\section*{Reading image force and lattice friction from thresholds of glide}

A straight edge dislocation lies in a model crystalline semiconductor wafer at 300 K, parallel to a traction-free surface and at depth $d$ below it. Its Burgers vector, of length $b$, points along the surface normal, so its glide plane is normal to the surface. Two quantities are to be found from readings: the strength of the surface's pull on the line, and the lattice friction stress $\tau_f$ that resists glide.

The premises are isotropic linear elasticity, plane strain, one nearby surface (the wafer is treated as a half-space), and a friction stress that is the same at each depth and in both directions of glide.

\subsection*{1. The readings}

A load adds a shear stress on the glide plane. At each depth it is raised slowly from zero until the line starts to move. The magnitude of the load's shear stress at the line is then recorded as $p$ if the load pushes the line inward, and as $q$ if it pushes the line toward the surface. The values below were made for this exercise.

\begin{center}
\begin{tabular}{ccc}
$d$ (nm) & $p$ (MPa) & $q$ (MPa)\\ \hline
100 & 37.3 & 2.8\\
130 & 32.9 & 7.2\\
180 & 29.2 & 10.7\\
260 & 26.7 & 13.2\\
400 & 24.3 & 15.9
\end{tabular}
\end{center}

Each stress carries an independent error of mean zero and standard deviation $\sigma=0.3$ MPa, rounding included. The stress at the line is obtained without use of the recorded depth, so an error in depth does not enter $p$ or $q$.

\paragraph{Stop and predict.} Near the surface, $p$ is large and $q$ is small. What does that say about the direction of the surface's pull?

The pull acts toward the surface. It opposes an inward push and assists an outward one. To turn this into an inference, we need its dependence on depth.

\subsection*{2. What the surface does to the line}

Let $x$ point into the solid, with the surface at $x=0$ and the line at $(d,0)$, directed along $+z$. The Burgers vector is $b\hat{x}$, and tensile stress is positive. With shear modulus $\mu$ and Poisson ratio $\nu$, an edge dislocation at the origin of an infinite solid has the stresses
\begin{equation}
\sigma_{xx}=-D\,\frac{y(3x^2+y^2)}{(x^2+y^2)^2},\qquad
\sigma_{xy}=D\,\frac{x(x^2-y^2)}{(x^2+y^2)^2},\qquad
D=\frac{\mu b}{2\pi(1-\nu)} .
\end{equation}
Shift this field to $(d,0)$, and add the field of an image dislocation of opposite Burgers vector at $(-d,0)$.

\paragraph{Stop and predict.} A free surface needs $\sigma_{xx}=0$ and $\sigma_{xy}=0$ at $x=0$. Does the image remove both?

It removes one. The stress $\sigma_{xx}$ is even in $x$, so the two contributions cancel at the surface. The stress $\sigma_{xy}$ is odd in $x$, so they add, and leave
\begin{equation}
\sigma_{xy}(0,y)=-2Dd\,\frac{d^2-y^2}{(d^2+y^2)^2}.
\end{equation}
A third field must cancel this remainder. Derive it from the Airy function
\begin{equation}
\phi=-2Dd\,\frac{xy}{(x+d)^2+y^2},\qquad
\sigma_{xx}=\frac{\partial^2\phi}{\partial y^2},\quad
\sigma_{yy}=\frac{\partial^2\phi}{\partial x^2},\quad
\sigma_{xy}=-\frac{\partial^2\phi}{\partial x\,\partial y}.
\end{equation}
The function $y/[(x+d)^2+y^2]$ is harmonic in the solid. Its product with $x$ is therefore biharmonic, as compatibility requires. The factor $x$ makes $\sigma_{xx}$ vanish at the surface, while the shear stress there is
\begin{equation}
-\left.\frac{\partial^2\phi}{\partial x\,\partial y}\right|_{x=0}
=2Dd\,\frac{d^2-y^2}{(d^2+y^2)^2},
\end{equation}
which cancels the remainder. The third field has no singularity in the solid and decays far away, so the boundary-value problem is solved.

\paragraph{Stop and predict.} The third field is needed at the surface. Does it also push the dislocation?

On the glide plane, $y=0$, its shear stress is
\begin{equation}
\sigma_{xy}^{(3)}(x,0)=2Dd\,\frac{d-x}{(x+d)^3}.
\end{equation}
This is zero at the line, where $x=d$. What remains there is the stress of the image, at distance $2d$:
\begin{equation}
\sigma_{xy}^{\mathrm{im}}=-\frac{D}{2d}=-\frac{A}{d},\qquad
A=\frac{\mu b}{4\pi(1-\nu)} .
\end{equation}
The Peach--Koehler force per length, $(\boldsymbol{\sigma}\cdot\mathbf{b})\times\hat{z}$, has the $x$ component $b\sigma_{xy}$. Hence
\begin{equation}
F_x=-\frac{Ab}{d}=-\frac{\mu b^2}{4\pi(1-\nu)d}.
\end{equation}
The minus sign means a pull toward the surface. The constant $A$ has the unit of stress times length, or N/m.

\subsection*{3. From the force to the thresholds}

The line rests as long as the shear stress at its position, its own infinite-solid field excluded, has a magnitude no greater than $\tau_f$. Without a load this condition reads $A/d\le\tau_f$, or
\begin{equation}
d\ge d_c,\qquad d_c=\frac{A}{\tau_f}=\frac{\mu b}{4\pi(1-\nu)\tau_f}.
\end{equation}

\paragraph{Stop and predict.} Could the load be a uniform shear stress $\sigma_{xy}$ in the whole wafer?

It could not, because a uniform $\sigma_{xy}$ would put a traction on the free surface. An admissible load field near the line is
\begin{equation}
\sigma_{xx}=0,\qquad \sigma_{xy}=kx,\qquad \sigma_{yy}=-ky ,
\end{equation}
with a constant $k$. It satisfies equilibrium, since $\partial\sigma_{xy}/\partial x+\partial\sigma_{yy}/\partial y=k-k=0$ and the other equation has two vanishing terms. It leaves $x=0$ free of traction. Because it is linear in the coordinates, it is also compatible. Its shear stress at the line is $s=kd$, and the sign of $k$ sets the direction of the push.

Now superpose the load and the image stress. Inward motion starts when $s-A/d=\tau_f$. Outward motion starts when $s-A/d=-\tau_f$, with negative $s$. In terms of the recorded magnitudes,
\begin{equation}
p=\tau_f+\frac{A}{d},\qquad q=\tau_f-\frac{A}{d}.
\end{equation}
The second relation applies for $d>d_c$, where the line rests before the load is raised. Each recorded $q$ is positive, in accord with this condition.

\subsection*{4. Separating the two unknowns}

\paragraph{Stop and predict.} Which combination of $p$ and $q$ at one depth contains friction without the image stress? Which contains the image stress without friction?

Half the sum gives $\tau_f$, and half the difference gives $A/d$. Each depth therefore yields its own estimate of both unknowns:

\begin{center}
\begin{tabular}{ccc}
$d$ (nm) & $(p+q)/2$ (MPa) & $d(p-q)/2$ (N/m)\\ \hline
100 & 20.05 & 1.725\\
130 & 20.05 & 1.671\\
180 & 19.95 & 1.665\\
260 & 19.95 & 1.755\\
400 & 20.10 & 1.680
\end{tabular}
\end{center}

\paragraph{Stop and predict.} Should the five values in the last column be averaged with equal weights?

An error in $(p-q)/2$ is multiplied by $d$, so the deeper readings give less certain values of $A$. Least squares supplies the weights. Write $u_j=1/d_j$, let $N=5$ be the number of depths, and minimise
\begin{equation}
Q=\frac{1}{\sigma^2}\sum_{j=1}^{N}\left[(p_j-\tau_f-Au_j)^2+(q_j-\tau_f+Au_j)^2\right].
\end{equation}
In the derivative with respect to $\tau_f$, the terms with $A$ cancel. In the derivative with respect to $A$, the terms with $\tau_f$ cancel. Setting both derivatives to zero gives
\begin{equation}
\hat\tau_f=\frac{1}{2N}\sum_j(p_j+q_j),\qquad
\hat A=\frac{\sum_j u_j(p_j-q_j)}{2S_2},\qquad S_n=\sum_j u_j^n .
\end{equation}
The second formula is the average of the last column with weights $u_j^2$. The readings give
\begin{equation}
\hat\tau_f=20.02\ \mathrm{MPa},\qquad
\hat A=1.702\ \mathrm{N/m},\qquad
\hat d_c=\frac{\hat A}{\hat\tau_f}=85.0\ \mathrm{nm}.
\end{equation}

Do the residuals agree with the stated $\sigma$? For independent normal errors and a correct linear model, the minimum of $Q$ follows a chi-square distribution with $10-2=8$ degrees of freedom. Its mean is 8 and its standard deviation is 4. The minimum here is 4.8, which lies within one standard deviation of the mean. The readings thus give no ground to reject the model or the stated error.

The plot below shows the readings against depth, together with the thresholds $\hat\tau_f\pm\hat A/d$ for the fitted values $\hat\tau_f=20.02$ MPa and $\hat A=1.702$ N/m. The two curves lie symmetrically about the friction stress and approach it with increasing depth, as the image stress fades.

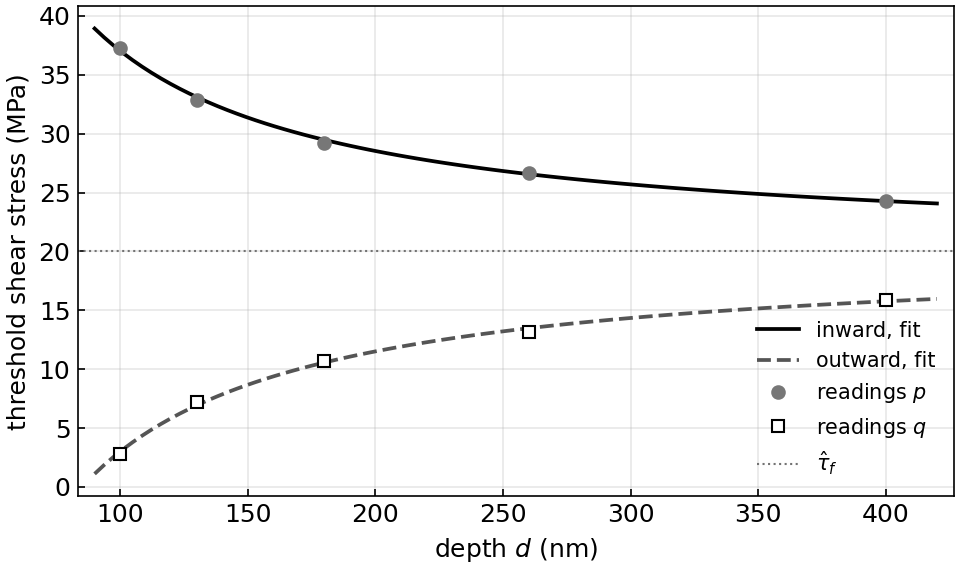

\subsection*{5. How stress errors carry through}

Both estimates are linear in the readings, so their variances follow from the squared coefficients. In $\hat\tau_f$, each of the $2N$ readings has the coefficient $1/(2N)$. In $\hat A$, the coefficients are $\pm u_j/(2S_2)$. Therefore
\begin{equation}
\mathrm{var}(\hat\tau_f)=\frac{\sigma^2}{2N},\qquad
\mathrm{var}(\hat A)=\frac{\sigma^2}{2S_2}.
\end{equation}

\paragraph{Stop and predict.} Are the errors of $\hat\tau_f$ and $\hat A$ correlated?

At each depth, the products of coefficients for $p_j$ and $q_j$ are equal in size and opposite in sign. Their sum vanishes, and so does the covariance. The standard errors are 0.09 MPa for $\hat\tau_f$ and 0.015 N/m for $\hat A$.

For the critical depth, a first-order expansion of the ratio gives
\begin{equation}
\frac{\delta d_c}{d_c}=\frac{\delta A}{A}-\frac{\delta\tau_f}{\tau_f},\qquad
\frac{\mathrm{var}(\hat d_c)}{d_c^2}=\frac{\mathrm{var}(\hat A)}{A^2}+\frac{\mathrm{var}(\hat\tau_f)}{\tau_f^2}.
\end{equation}
The stress errors alone thus leave an uncertainty of 0.8 nm in $\hat d_c$.

\subsection*{6. How an error in the depth zero carries through}

Suppose that the surface position is uncertain, so that each recorded depth exceeds the true depth by the same unknown amount $\delta$. For this exercise, $\delta$ has mean zero and standard deviation $\sigma_\delta=2$ nm, and is independent of the stress errors.

\paragraph{Stop and predict.} Which of $\hat\tau_f$ and $\hat A$ does this error reach?

The friction estimate contains no depth, so it stays as it is. For $\hat A$, the change in recorded inverse depth is $\delta u_j=-u_j^2\,\delta$ to first order. Differentiate $\hat A$ with the readings held fixed, and then insert the model relation $(p_j-q_j)/2=Au_j$:
\begin{equation}
\delta A=\frac{A\sum_j u_j\,\delta u_j-2A\sum_j u_j\,\delta u_j}{S_2}
=-\frac{A}{S_2}\sum_j u_j\,\delta u_j
=A\,\frac{S_3}{S_2}\,\delta .
\end{equation}
Recorded depths that are too large thus give an $\hat A$ that is too large. The resulting uncertainty is 0.027 N/m, which exceeds the contribution of the stress errors. Since the two causes are independent, their variances add:
\begin{equation}
\sigma_A^2=\frac{\sigma^2}{2S_2}+\left(A\,\frac{S_3}{S_2}\,\sigma_\delta\right)^2 .
\end{equation}
The results with both causes included are
\begin{equation}
A=1.702\pm 0.031\ \mathrm{N/m},\qquad
d_c=85.0\pm 1.6\ \mathrm{nm},
\end{equation}
where $d_c$ is counted from the true surface. More stress readings at the same depths would reduce the first term of $\sigma_A^2$ and leave the second in place.

\subsection*{7. What the readings say about elasticity}

\paragraph{Stop and predict.} Can $\mu$ and $\nu$ both be found from $A$?

They cannot. The thresholds depend on them through the single combination
\begin{equation}
\frac{\mu}{1-\nu}=\frac{4\pi A}{b},
\end{equation}
and two pairs $(\mu,\nu)$ with the same value of it predict the same readings. With an assumed Burgers length $b=0.4$ nm, taken as free of error, the combination is $53.5\pm 1.0$ GPa.

To obtain $\mu$ itself, a value of $\nu$ must come from elsewhere. Take the assumed value $\nu=0.25$ with an assumed, independent standard uncertainty $\sigma_\nu=0.02$. From $\mu=4\pi(1-\nu)A/b$ it follows that
\begin{equation}
\frac{\delta\mu}{\mu}=\frac{\delta A}{A}-\frac{\delta\nu}{1-\nu},\qquad
\frac{\sigma_\mu^2}{\mu^2}=\frac{\sigma_A^2}{A^2}+\frac{\sigma_\nu^2}{(1-\nu)^2}.
\end{equation}
The model's shear modulus is then $40.1\pm 1.3$ GPa. The term from $\nu$ is the larger of the two. Neither $\tau_f$ nor $d_c$ depends on the assumed $b$ and $\nu$, since both were obtained before these entered.

\subsection*{8. Was the outward push worth the effort?}

Imagine that each outward reading were replaced by a second inward reading at the same depth, with the same $\sigma$. The total number of readings stays at ten.

\paragraph{Stop and predict.} Does the stress-error part of the uncertainty in $d_c$ stay the same?

All readings now follow $p=\tau_f+Au$, so $\tau_f$ is the intercept and $A$ the slope of one straight line. With $\Delta=NS_2-S_1^2$, least squares gives
\begin{equation}
\mathrm{var}(\hat\tau_f)=\frac{\sigma^2S_2}{2\Delta},\qquad
\mathrm{var}(\hat A)=\frac{\sigma^2N}{2\Delta},\qquad
\mathrm{cov}(\hat\tau_f,\hat A)=-\frac{\sigma^2S_1}{2\Delta}.
\end{equation}
The covariance is negative: a slope that is too steep goes with an intercept that is too low. In the ratio $A/\tau_f$ these errors reinforce each other,
\begin{equation}
\frac{\mathrm{var}(\hat d_c)}{d_c^2}=\frac{\mathrm{var}(\hat A)}{A^2}+\frac{\mathrm{var}(\hat\tau_f)}{\tau_f^2}-\frac{2\,\mathrm{cov}(\hat\tau_f,\hat A)}{A\tau_f}.
\end{equation}
Evaluated at the inferred parameters, the uncertainty becomes 2.7 nm instead of 0.8 nm, an increase by a factor of 3.2. Pushing in both directions removes the covariance and lowers both variances.

\subsection*{9. Use the inferred parameters}

Place the line at a true depth of 60 nm, with no load.

\paragraph{Stop and predict.} Does friction hold it? If not, what inward shear stress from a load would?

This depth is smaller than $d_c$, so the image stress exceeds $\tau_f$ and the line glides to the surface. The smallest inward shear stress at the line with which a load holds it in place is
\begin{equation}
s_h=\frac{A}{d}-\tau_f .
\end{equation}
The errors of $A$ and $\tau_f$ are uncorrelated, so the variance of $s_h$ is $\sigma_A^2/d^2+\sigma^2/(2N)$. The result is $s_h=8.3\pm 0.5$ MPa.